# Reading the silicon vacancy by its corners

The four broken bonds around a silicon vacancy give a filled $a_1$ level and, above it, a threefold $t_2$ level. The latter holds one, two or three electrons for V⁺, V⁰ and V⁻. The figure follows a model with independent electrons in low-spin filling, linear coupling and round parameter values rather than silicon data. The atoms may move only in the two tetragonal-type coordinates $Q_\theta$ and $Q_\epsilon$, so every distortion has a size and a direction in a plane.

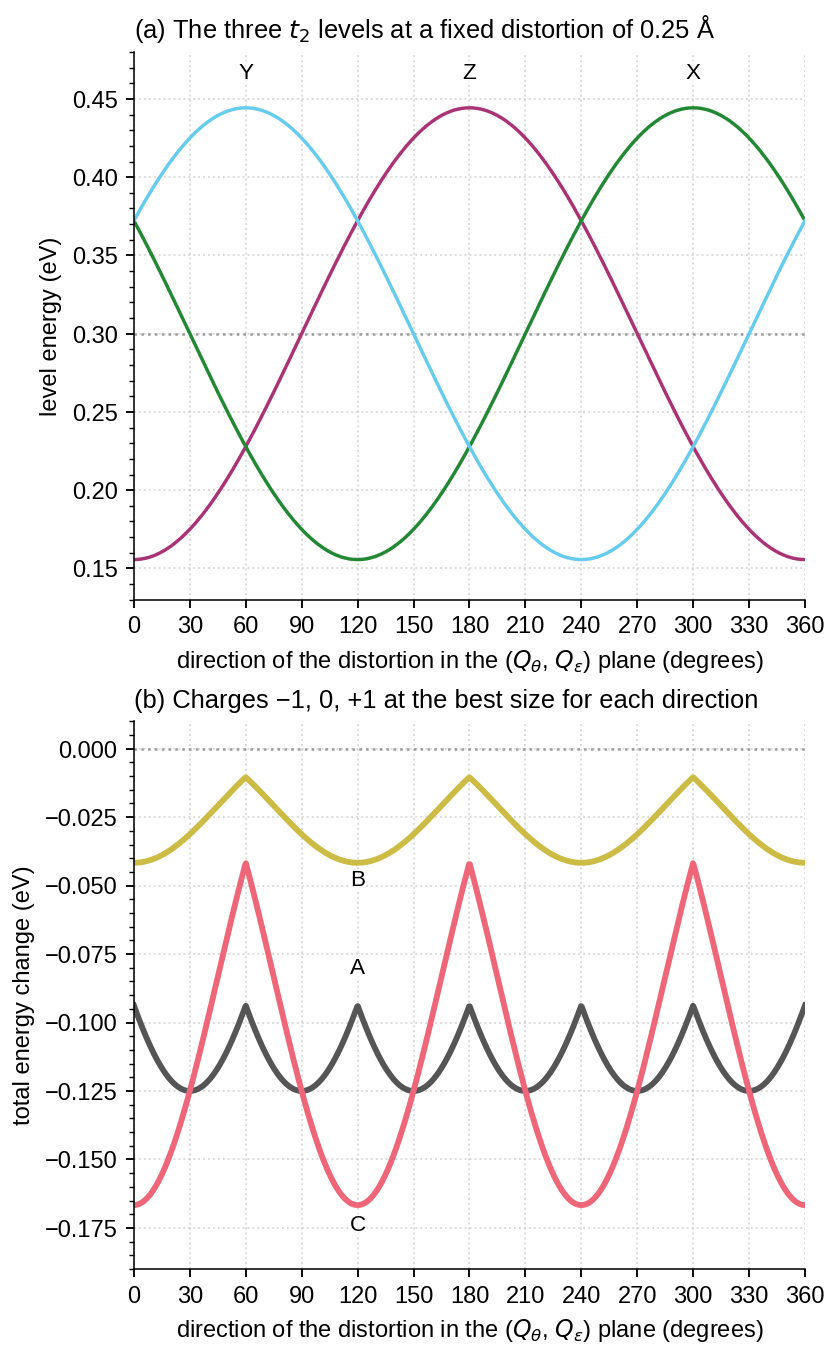

## The levels: panel (a)

**1. The three curves balance about the dotted line.** At 60°, one level is up by about 0.145 eV and two are down by half as much. The same balance holds at every direction, because the distortion shortens some neighbour distances and lengthens others without changing their sum to first order. Energy can therefore be gained only by filling the three orbitals unequally.

**2. There are two kinds of crossing.** In the lower row, the two lowest levels meet. In the upper row, the two highest meet. The rows alternate every 60°, and which of them matters depends on the number of electrons.

## The total energies: panel (b)

Here the size of the distortion is no longer fixed: each point has the size that minimizes electronic plus elastic energy in that direction.

**3. The corners identify V⁻.** With one or two electrons, only the lowest orbital is occupied, so the filling changes only at the lower crossings. With three, the lowest orbital holds two electrons and the middle one holds the third. The middle orbital changes its identity at both kinds of crossing. V⁻ is therefore the curve with twice as many corners as either of the others.

**4. A constant ratio identifies the other two.** Divide their energies at any direction, valley or corner, and the result is the same: four. Two electrons in the same orbital pull twice as hard as one, and the gain against a harmonic restoring force grows as the square of the pull. The deeper curve is V⁰, the shallower V⁺.

**5. The third electron can help, hinder or do nothing.** Find where the V⁻ and V⁰ curves cross, then go straight up to panel (a). There the middle level lies on the dotted line, so the third electron adds no pull. Where the middle level is below the line, V⁻ gains more than V⁰; where it is above, V⁻ gains less.

**6. V⁻ has its valleys exactly at these neutral points.** At 0°, where V⁰ is most stable, the third electron of V⁻ would occupy a degenerate pair, and turning the distortion either way splits that pair. V⁻ thus settles at 30° and its equivalents, with three unequal sets of neighbour distances ($D_2$ symmetry) in place of the tetragonal $D_{2d}$ shape of V⁰. This shape belongs to the restricted plane: if shears are allowed with the same force constant, mixing with $a_1$ favours a $C_{2v}$ shape. The linear gain itself also relies on independent electrons. In a doublet well isolated by electron repulsion, the half-filled shell loses this linear splitting, apart from what other configurations mix in.

**7. Depth and barrier follow different rules.** Compare the climb from valley to corner for V⁺ and V⁻. The two climbs are equal, although the valleys differ threefold in depth.

For a fixed filling, the energy is a paraboloid with force constant $k = 4$ eV/Å² around its own minimum. Two equal paraboloids whose minima are a distance $d$ apart, at the same energy, meet at a lowest height of

$$\Delta E = \frac{k d^2}{8}.$$

The V⁺ minima lie 0.144 Å from the undistorted geometry and 120° apart, which gives $d = 2 \times 0.144 \times \sin 60^\circ \approx 0.25$ Å. The V⁻ minima lie farther out, at 0.25 Å, but only 60° apart, so $d$ is again 0.25 Å. Both barriers are $4 \times 0.25^2/8 \approx 0.031$ eV.

The electrons explain the coincidence. At each corner of either curve, one electron changes orbital. At a V⁰ corner two do, which doubles $d$ and makes the climb four times as high. The depth of a valley measures the net pull of all the $t_2$ electrons; the barrier measures how much that pull changes on the way to the next valley.